# Dendrite bridging time when part of the voltage is lost at an electrode

**Assumption examined:** the whole applied voltage falls across the remaining gap.

## Model and conventions

- Two copper pillars face each other across a void filled with a conducting liquid. The gap between their facing surfaces is $L$, and the applied voltage $V>0$ is constant.
- The dendrite front starts at the cathode at $t=0$. Its position is $x$, and the remaining gap is $s=L-x$.
- The front is flat and spans a channel of constant cross-section, so the current lines are parallel.
- The dendrite has no resistance. The liquid has uniform, constant conductivity $\sigma$.
- $E$ is the magnitude of the mean field in the remaining gap. The tip speed is $\dot x=bE$ with constant $b>0$.
- Bridging means $x=L$.

## Where the assumption enters

With no voltage lost elsewhere, $E=V/s$. Then

$$
\frac{dx}{dt}=\frac{bV}{L-x},\qquad
T_0=\int_0^L\frac{L-x}{bV}\,dx=\frac{L^2}{2bV}.
$$

The elapsed time at position $x$ is $(Lx-x^2/2)/(bV)$. Setting it equal to $T_0/2$ gives $(L-x)^2=L^2/2$, so

$$
\frac{x_{1/2}}{L}=1-\frac{1}{\sqrt2}.
$$

Half the time has passed when the front has crossed 29.3 % of the gap.

The assumption enters in one place: the numerator of $E=V/s$ is the full $V$, at every $s$. As $s\to0$ this makes the field, and with it the current density $\sigma E$, grow without bound. Any fixed resistance in series with the liquid then takes a growing share of the voltage.

## Dropping it

Put a film on the anode with constant resistance $r$ for unit area (unit Ω m²). The current density $j=\sigma E$ passes through film and liquid in series:

$$
V=rj+Es=E(\sigma r+s).
$$

Define the length

$$
\lambda=\sigma r .
$$

It is the thickness of liquid that has the same resistance as the film. The field and the speed become

$$
E=\frac{V}{s+\lambda},\qquad
\frac{dx}{dt}=\frac{bV}{L-x+\lambda}.
$$

The share of the voltage lost in the film is

$$
\frac{rj}{V}=\frac{\lambda}{s+\lambda}.
$$

It rises as the gap closes and reaches one half at $s=\lambda$.

## The correction to the bridging time

Integrate the time per unit length:

$$
T=\int_0^L\frac{L-x+\lambda}{bV}\,dx
=\frac{L^2}{2bV}+\frac{\lambda L}{bV}
=T_0\left(1+\frac{2\lambda}{L}\right).
$$

The first-order term in $\lambda/L$ is the whole correction in this model, because $dt/dx$ is linear in $\lambda$.

**Origin of the factor 2.** The film adds the same time $\lambda/(bV)$ to each unit of length. Without the film, the time per unit length averages $L/(2bV)$ over the path. The ratio of the two is $2\lambda/L$.

**Expand the time, not the speed.** To first order in $\lambda$ the speed is

$$
\frac{dx}{dt}\approx\frac{bV}{s}\left(1-\frac{\lambda}{s}\right).
$$

This expression vanishes at $s=\lambda$ and is negative below it. A front obeying it would never bridge the gap. The expansion needs $\lambda\ll s$, which fails near contact however small $\lambda/L$ is.

How near to contact does the first-order speed still follow the full one? The plot shows both against the remaining gap, together with the speed without a film, at fixed $b$, $V$ and $\lambda$. The curves lie close together at large $s/\lambda$, but as the gap closes the first-order speed turns over and falls through zero at $s=\lambda$, while the full speed keeps rising.

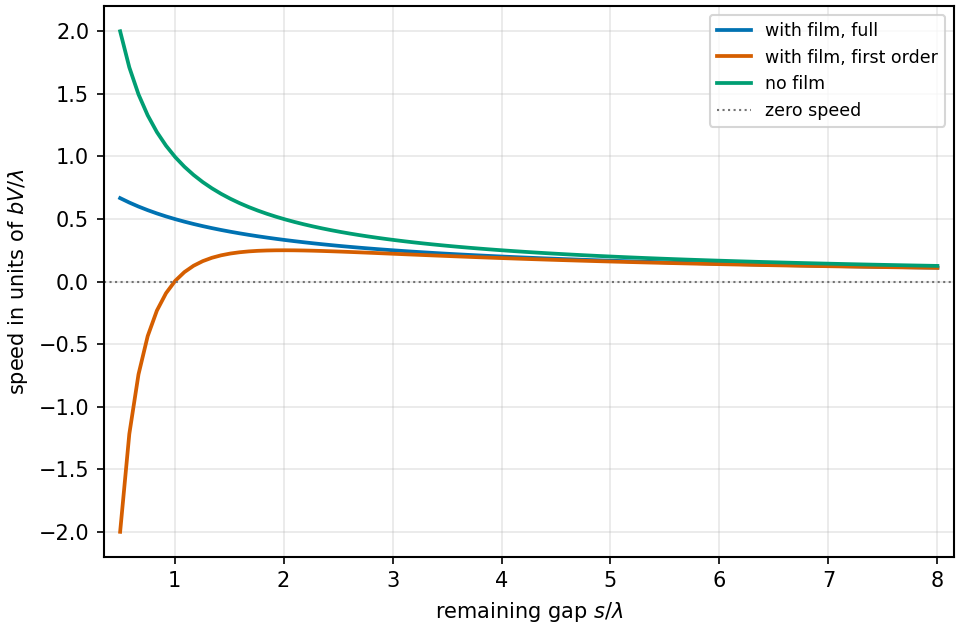

## The correction to the half-time position

Let $\varepsilon=\lambda/L$ and $\xi=x/L$. Half of the corrected time $T$ has passed when

$$
(1+\varepsilon)\xi-\frac{\xi^2}{2}=\frac{1+2\varepsilon}{4}.
$$

The root with $\xi<1$ is

$$
\xi_{1/2}=1+\varepsilon-\sqrt{\tfrac12+\varepsilon+\varepsilon^2}.
$$

Since the square root equals $(1+\varepsilon)/\sqrt2+O(\varepsilon^2)$,

$$
\xi_{1/2}=\left(1-\frac1{\sqrt2}\right)(1+\varepsilon)+O(\varepsilon^2).
$$

The half-time position moves forward by the relative amount $\varepsilon$, half the relative change of $T$. The film reduces the speed most near the end, so the motion is less strongly accelerated.

## Size for fine-pitch pillars

Given: $L=$ 20 µm and $V=$ 1 V.

Assumed model parameters:

- liquid conductivity $\sigma=$ 0.01 S/m;
- film resistance for unit area $r=$ 1 Ω cm²;
- growth coefficient $b=$ 10⁻¹³ m²/(V s).

These give $\lambda=$ 1 µm and $\varepsilon=$ 0.0500.

| Quantity | No film | With film |
|---|---:|---:|
| Bridging time (s) | 2000 | 2200 |
| Gap crossed at half time (%) | 29.3 | 30.7 |
| Initial speed (nm/s) | 5 | 4.76 |
| Speed at contact (nm/s) | unbounded | 100 |

The bridging time rises by 10 %. This percentage does not depend on $b$ or $V$; it rests on the assumed $\sigma$ and $r$ through $\lambda$. The first-order formula puts the half-time position at 30.8 % of the gap.

## Where along the path the correction sits

The time still needed from a remaining gap $s$ is

$$
\int_0^s\frac{s'+\lambda}{bV}\,ds'
=\frac{s^2}{2bV}\left(1+\frac{2\lambda}{s}\right).
$$

Its relative correction is $2\lambda/s$, which grows as the gap closes. For the same model:

| Remaining gap (µm) | Voltage lost in film (%) | Increase of time still needed (%) |
|---:|---:|---:|
| 20 | 4.76 | 10 |
| 10 | 9.09 | 20 |
| 2 | 33.3 | 100 |

## Consequences for reading data

**Growth coefficient.** Suppose $b$ is extracted from a bridging time with the film-free formula. The result is

$$
b_{\rm app}=\frac{L^2}{2VT}=\frac{b}{1+2\lambda/L}.
$$

In the model $b_{\rm app}$ lies 9.09 % below $b$. It depends on the gap, although $b$ does not.

**Gap scaling.** At fixed $V$, $\sigma$, $r$ and $b$, doubling the gap multiplies the time by

$$
\frac{T(2L)}{T(L)}=4\,\frac{L+\lambda}{L+2\lambda}.
$$

Without the film the factor is 4; in the model it is 3.82. Extrapolating from $L$ to $2L$ with the square law therefore overestimates the bridging time.

## Exercises

**1.** Which film resistance raises the bridging time by 1 % in the model?

*Answer.* Set $2\sigma r/L=\delta$, where $\delta$ is the fractional increase. Then $r=\delta L/(2\sigma)=$ 0.100 Ω cm².

**2.** Find the half-time position for $\lambda\gg L$.

*Answer.* The speed tends to the constant $bV/\lambda$, so $\xi_{1/2}\to1/2$. The root formula gives the same limit as $\varepsilon\to\infty$.